Cracking thickness of a densifying oxide gel on a rigid substrate

1. Premises and conventions

P1. Geometry. A film fills the layer 0 ≤ z ≤ h and is unbounded in x and y. At z = 0 it is bonded to a rigid substrate, which keeps its dimensions, so the displacement vanishes there. The surface z = h is free of traction, and there are no body forces.

P2. Shrinkage. Strain is measured from the state at solidification, in which the film is free of stress. Densification would then shorten every line of a detached, unloaded piece by the fraction s. This free linear shrinkage is isotropic and uniform, and s ≪ 1, so the theory of small strains is used. It stays constant while a crack advances.

P3. Elasticity. The densified film is homogeneous, isotropic and linearly elastic, with Young's modulus E and Poisson's ratio ν, where 0 ≤ ν < 1/2. It does not creep or flow plastically. Tensile stress is positive.

P4. Crack. A single straight channel crack is already present in the plane x = 0. It cuts the whole thickness, its faces are free of traction, and it neither enters the substrate nor detaches the film. Its front advances along y. The channel is so long that the field around the front moves along without change of shape, and the field far behind the front is independent of y.

P5. Fracture criterion. Creating unit area of crack costs the fracture energy G_c, with both faces counted together. The advance is quasi-static. The energy release rate G is the elastic energy released per unit of new crack area, and the crack can advance when G ≥ G_c and cannot when G < G_c (Griffith's criterion).

By P2 and P3 the total strain is the sum of the free shrinkage and the elastic strain given by Hooke's law:

ε_ij = −s δ_ij + [(1 + ν)σ_ij − ν σ_kk δ_ij]/E.   (1)

Here δ_ij is the Kronecker symbol and σ_kk is the sum of the three normal stresses.

2. Stress in the uncracked film

The film is unbounded and uniform in its plane, so we seek a state that does not vary with x or y. The substrate then blocks the strain in the plane at every height:

ε_xx = ε_yy = 0.

For such a state, equilibrium requires σ_xz, σ_yz and σ_zz to be independent of z. They vanish on the free surface, so they vanish throughout. The directions x and y are equivalent, which gives σ_xx = σ_yy = σ and σ_xy = 0. The xx component of (1) becomes

0 = −s + (1 − ν)σ/E,

and therefore

σ = E s/(1 − ν).   (2)

The stress is tensile for s > 0: the substrate stretches the film back to the lateral size that it had at solidification. The zz component of (1) gives the change of thickness,

ε_zz = −s − 2νσ/E = −s(1 + ν)/(1 − ν).

A displacement ε_zz z along z produces this strain and vanishes on the substrate. All field equations and boundary conditions are thus satisfied.

The elastic part of the strain is +s along x and along y, and the stress along z is zero. The stored energy per unit volume is therefore

φ = (σs + σs)/2 = E s²/(1 − ν).   (3)

3. Energy balance for a long channel

Consider slices of the film perpendicular to y. A slice far ahead of the front is in the uniform state (2). A slice far behind the front contains an open crack and has lost part of its energy. Let U be the energy lost per unit length along y.

Let the front advance by Δy. By P4 the region around the front is shifted and keeps its energy. The net change is that a length Δy of uncracked film has been replaced by a length Δy of fully opened film, so the elastic energy falls by U Δy. No external work is done, because the substrate does not move and the other surfaces carry no traction. The new crack area is h Δy. Hence

G = U/h.   (4)

The three-dimensional field at the front has dropped out. What remains is to find U from a two-dimensional problem.

4. The energy released behind the front

Cut the film along x = 0 and hold both faces in place with the tensile traction σ that acted there before the cut. Nothing has changed so far. Now lower this traction to (1 − λ)σ, with λ rising from 0 to 1. Since the material is linear, the opening at height z is λδ(z), where δ(z) is the final opening. The faces move against the holding traction, so the film does work and loses the energy

U = ∫₀ʰ dz ∫₀¹ (1 − λ)σ δ(z) dλ = (σ/2) ∫₀ʰ δ(z) dz.   (5)

To find δ, write the cracked state as the uniform state plus a correction. Denote the stresses of the correction by τ_ij, its strains by e_ij, and its displacements along x and z by u and w. The shrinkage term of (1) is the same in both states and cancels in the difference, so the correction obeys Hooke's law without shrinkage.

The correction is symmetric about x = 0, and it suffices to treat the half strip x > 0, 0 < z < h. The boundary conditions are

τ_xx = −σ and τ_xz = 0 on x = 0,
τ_zz = 0 and τ_xz = 0 on z = h,
u = w = 0 on z = 0.   (6)

The correction has finite energy and decays as x → ∞. The first condition cancels the stress (2) on the crack face. It is a pressure σ that pushes the face toward positive x.

The correction is independent of y and has no displacement along y, so it is a state of plane strain. From e_yy = 0 follows τ_yy = ν(τ_xx + τ_zz). Inserting this in Hooke's law gives

e_xx = (τ_xx − ν′τ_zz)/E′,
e_zz = (τ_zz − ν′τ_xx)/E′,
2e_xz = 2(1 + ν′)τ_xz/E′,   (7)

with the plane-strain constants

E′ = E/(1 − ν²),   ν′ = ν/(1 − ν).

Let W be the strain energy of the correction in the half strip, per unit length along y. By Clapeyron's theorem, the strain energy of a linear elastic body is half the product of its loads and their displacements, so W = (σ/2) ∫₀ʰ u(0, z) dz. By symmetry δ(z) = 2u(0, z). Equation (5) becomes

U = σ ∫₀ʰ u(0, z) dz = 2W.   (8)

5. Scaling and the geometry factor

Introduce the scaled distance from the crack, ξ = x/h, and the scaled depth below the surface, η = (h − z)/h. Measure stresses in units of σ and displacements in units of σh/E′. Then σ, h and E′ disappear from the equilibrium equations, from the boundary conditions (6) and from the law (7). The one parameter left is ν. The solution therefore has the form

u = (σh/E′) ũ(ξ, η; ν),

where ũ is dimensionless. Substitution in (8) gives

U = Z σ²h²/E′,   Z(ν) = ∫₀¹ ũ(0, η; ν) dη.   (9)

This defines the geometry factor Z. It is positive because U = 2W is a strain energy, and it is independent of E, s and h. From (4),

G = Z σ²h/E′.   (10)

The convention is that Z multiplies σ²h/E′, with the plane-strain modulus in the denominator.

6. The cracking thickness

Insert the stress (2) and E′ = E/(1 − ν²) in (10):

G = Z [E²s²/(1 − ν)²] h (1 − ν)(1 + ν)/E
  = Z E s² h (1 + ν)/(1 − ν).   (11)

Comparison with (3) shows that U = Gh = Z(1 + ν)φh². The channel thus releases as much energy as is stored in a strip of film of width Z(1 + ν)h. Per unit length, the energy released grows as h², while the cost G_c h grows as h. The two are equal at one thickness, found by setting G = G_c in (11):

h_c = G_c(1 − ν)/[Z E(1 + ν)s²].   (12)

Equations (11) and (12) combine to G/G_c = h/h_c. By P5, the channel cannot run when h < h_c, and it can run when h ≥ h_c. This is the required result, valid under P1 to P5.

Because h_c is proportional to 1/s², halving the shrinkage at fixed E, ν and G_c multiplies the cracking thickness by four. Solving the same condition for s gives the critical shrinkage of a film of given thickness:

s_c = √{G_c(1 − ν)/[Z E(1 + ν)h]}.   (13)

To use (12) or (13) we need Z. The two minimum principles of linear elasticity, applied to problem (6), bound it from both sides.

7. Lower bound on Z from a trial displacement

The principle of minimum potential energy states that, among displacement fields of finite energy that vanish on z = 0, the true field minimises

Π = (strain energy in the half strip) − σ ∫₀ʰ u(0, z) dz.

By (8) the minimum is W − 2W = −U/2. Every admissible trial field therefore gives

U ≥ −2Π.   (14)

Choose w = 0 and

u = Σ A_n sin(k_n z) exp(−c k_n x),   k_n = (2n + 1)π/(2h),

where n = 0, 1, 2, …, and the amplitudes A_n and the number c > 0 are free. Each term vanishes on the substrate and decays with x.

With w = 0 we have e_zz = 0, so (7) gives τ_zz = ν′τ_xx and τ_xx = M ∂u/∂x. It also gives τ_xz = μ ∂u/∂z. The two moduli are

M = E′/(1 − ν′²) = E(1 − ν)/[(1 + ν)(1 − 2ν)],
μ = E′/[2(1 + ν′)] = E/[2(1 + ν)].

The strain energy density is (M/2)(∂u/∂x)² + (μ/2)(∂u/∂z)².

On 0 ≤ z ≤ h the functions sin(k_n z) are mutually orthogonal, as are the functions cos(k_n z), and the square of each integrates to h/2. The cross terms therefore drop out of the energy. The integral of exp(−2c k_n x) over x > 0 is 1/(2c k_n). In the load term, the integral of sin(k_n z) over the thickness is 1/k_n, because cos(k_n h) = 0. Collecting these results,

Π = Σ [A_n² k_n h (Mc + μ/c)/8 − σA_n/k_n].

The factor Mc + μ/c is least at c = √(μ/M), where it equals 2√(Mμ). With this choice,

Π = Σ [A_n² k_n h √(Mμ)/4 − σA_n/k_n].

Setting the derivative with respect to each A_n to zero gives

A_n = 2σ/[√(Mμ) h k_n²],
Π = −{σ²/[√(Mμ) h]} Σ 1/k_n³.

The sum runs over the odd integers. The even integers contribute 1/8 of the full sum of inverse cubes, ζ(3), where ζ is the Riemann zeta function. Hence Σ 1/(2n + 1)³ = 7ζ(3)/8 and Σ 1/k_n³ = 7ζ(3)h³/π³. Inequality (14) now reads

U ≥ 14 ζ(3) σ²h²/[π³ √(Mμ)].

From the definitions of the moduli, E′/√(Mμ) = √[2(1 − 2ν)/(1 − ν)³]. Comparison with (9) gives

Z ≥ Z₋ = [14 ζ(3)/π³] √[2(1 − 2ν)/(1 − ν)³].   (15)

8. Upper bound on Z from a trial stress

Consider stress fields that satisfy equilibrium and the traction conditions in (6). The prescribed displacements are zero, so the reactions of the substrate do no work, and the complementary energy is the strain energy written in terms of stress. By (7) it is

W* = [1/(2E′)] ∫∫ [τ_xx² + τ_zz² − 2ν′τ_xx τ_zz + 2(1 + ν′)τ_xz²] dx dz.

The principle of minimum complementary energy states that the true field minimises W*, and the minimum is W. By (8), every admissible trial stress gives U ≤ 2W*.

Take τ_xx uniform through the thickness, τ_xx = −σf(ξ), where f is to be chosen. Primes on f denote derivatives with respect to ξ. The equilibrium equations are

∂τ_xx/∂x + ∂τ_xz/∂z = 0,   ∂τ_xz/∂x + ∂τ_zz/∂z = 0.

Integrate them in turn downward from the free surface η = 0, where τ_xz and τ_zz vanish, using ∂/∂z = −(1/h) ∂/∂η. The result is

τ_xx = −σf,   τ_xz = −σηf′,   τ_zz = −ση²f″/2.

The conditions on the crack face require f(0) = 1 and f′(0) = 0, and f must decay with its derivatives as ξ → ∞.

Insert these stresses in W* and integrate over 0 ≤ η ≤ 1. This gives 2W* = (σ²h²/E′)J, so that Z ≤ J, with

J = ∫₀^∞ [f² + (f″)²/20 − (ν′/3) f f″ + (2/3)(1 + ν′)(f′)²] dξ.

Integration by parts gives ∫ f f″ dξ = −∫ (f′)² dξ, because f f′ vanishes at both ends. Therefore

J = ∫₀^∞ [f² + b(f′)² + r²(f″)²] dξ,

where b = 2/3 + ν′ and r = 1/√20.

The minimum follows by completing the square. For a positive constant q, expand (r f″ + q f′ + f)² and integrate. The three cross terms are

2rq ∫ f′f″ dξ = −rq f′(0)² = 0,
2q ∫ f f′ dξ = −q f(0)² = −q,
2r ∫ f f″ dξ = −2r ∫ (f′)² dξ.

The total coefficient of (f′)² is q² − 2r, which equals b if we choose q = √(b + 2r). Then

J = q + ∫₀^∞ (r f″ + q f′ + f)² dξ.

Thus J ≥ q, with equality when r f″ + q f′ + f = 0. The solution of this equation with f(0) = 1 and f′(0) = 0 is

f = [p₂ exp(−p₁ξ) − p₁ exp(−p₂ξ)]/(p₂ − p₁),

where p₁ and p₂ are the roots of r p² − q p + 1 = 0. They are real and distinct because q² − 4r = b − 2r > 0, and they are positive because their sum q/r and their product 1/r are positive. So f decays and is admissible, and the value J = q is attained. Since 2r = 1/√5,

Z ≤ Z₊ = √[2/3 + ν/(1 − ν) + 1/√5].   (16)

9. Bounds on the cracking thickness

Define the length

ℓ = G_c(1 − ν)/[E(1 + ν)s²],   (17)

so that (12) reads h_c = ℓ/Z. The bounds (15) and (16) give

ℓ/Z₊ ≤ h_c ≤ ℓ/Z₋.   (18)

The upper bound on Z supplies the safe thickness: for h < ℓ/Z₊ the channel cannot run. For h ≥ ℓ/Z₋ it can run. Between these two thicknesses the bounds leave the outcome open.

10. A film built from annealed coats

One further premise describes the stack.

P6. The film consists of N bonded coats, each of thickness t after its anneal. Each coat solidifies free of stress on the finished coats below it and then acquires the same free shrinkage s and the same E, ν and G_c. Later anneals do not change these quantities in the earlier coats.

The first coat has the stress (2). Suppose that the coats already in place have this stress, and add another. If the surface beneath the new coat stays fixed, the new coat takes the state found in section 2. In that state σ_xz = σ_yz = σ_zz = 0, so it exerts no traction on the coats below. They therefore do not deform, and the surface does stay fixed. The new coat has the stress (2), and the stress in the earlier coats is unchanged.

By induction the stack has the uniform stress (2) and uniform elastic constants. It is mechanically the same as a single film of thickness h = Nt. For a channel through the whole stack, (11) gives

G = Z N g,   g = E s² t (1 + ν)/(1 − ν).   (19)

The condition that this channel cannot run is Nt < h_c. Under P6 it is the total thickness that must stay below h_c, even when each coat is thinner than h_c.

11. Numerical illustration: multilayer zinc oxide

A zinc oxide film for a transistor is built from annealed coats of thickness t = 20 nm. Describe it by a model film that obeys P1 to P6, with the assumed parameters E = 80 GPa, ν = 0.25, G_c = 1 J/m² and a shrinkage after solidification of s = 1 %. The results below belong to this model. We find how many coats can be stacked, and what shrinkage a stack of 10 coats tolerates.

Stress. From (2),

σ = E s/(1 − ν) = 1.07 GPa.

Geometry factor. From (15) and (16),

Z₋ = 0.836,   Z₊ = 1.20.

Cracking thickness. Equation (17) gives ℓ = 75 nm, and (18) gives

62.3 nm ≤ h_c ≤ 89.8 nm.

Number of coats. In (19), g = 0.267 J/m². The energy release rate lies between Z₋Ng and Z₊Ng, and it is to be compared with G_c = 1 J/m².

N = 1: G from 0.22 to 0.32 J/m²; the channel cannot run.
N = 2: G from 0.45 to 0.64 J/m²; the channel cannot run.
N = 3: G from 0.67 to 0.96 J/m²; the channel cannot run.
N = 4: G from 0.89 to 1.28 J/m²; the bounds enclose G_c and leave the outcome open.
N = 5: G from 1.11 to 1.60 J/m²; the channel can run.

The model film is safe against a channel through its whole thickness up to 3 coats, or 60 nm. Such a channel can run from 5 coats, or 100 nm, onward, although each coat is thinner than h_c.

Tolerable shrinkage. A stack of 10 coats has h = 200 nm. Equation (13), evaluated with Z₊ and with Z₋, places its critical shrinkage between 0.558 % and 0.670 %. With E, ν and G_c unchanged, the channel cannot run in this stack if the shrinkage after solidification is kept below 0.558 %, which by (2) corresponds to a film stress below 0.596 GPa.

The plot below shows the two bounds (18) on the cracking thickness against the shrinkage s, for E = 80 GPa, ν = 0.25 and G_c = 1 J/m². Both fall as 1/s², so on logarithmic axes they are parallel lines: the channel cannot run below the lower one, it can run above the upper one, and the outcome is open only in the narrow band between them. The horizontal line for the stack of N = 10 coats enters this band at s = 0.558 % and leaves it at 0.670 %, whereas a single coat stays safe up to 1.77 %.

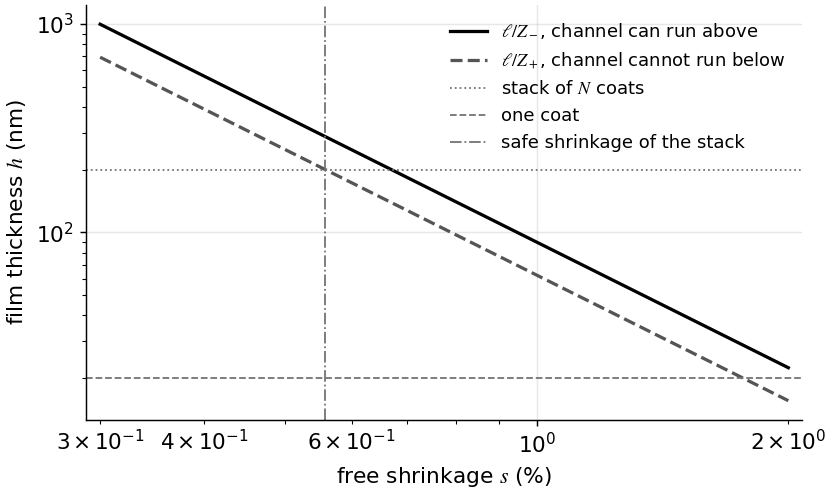

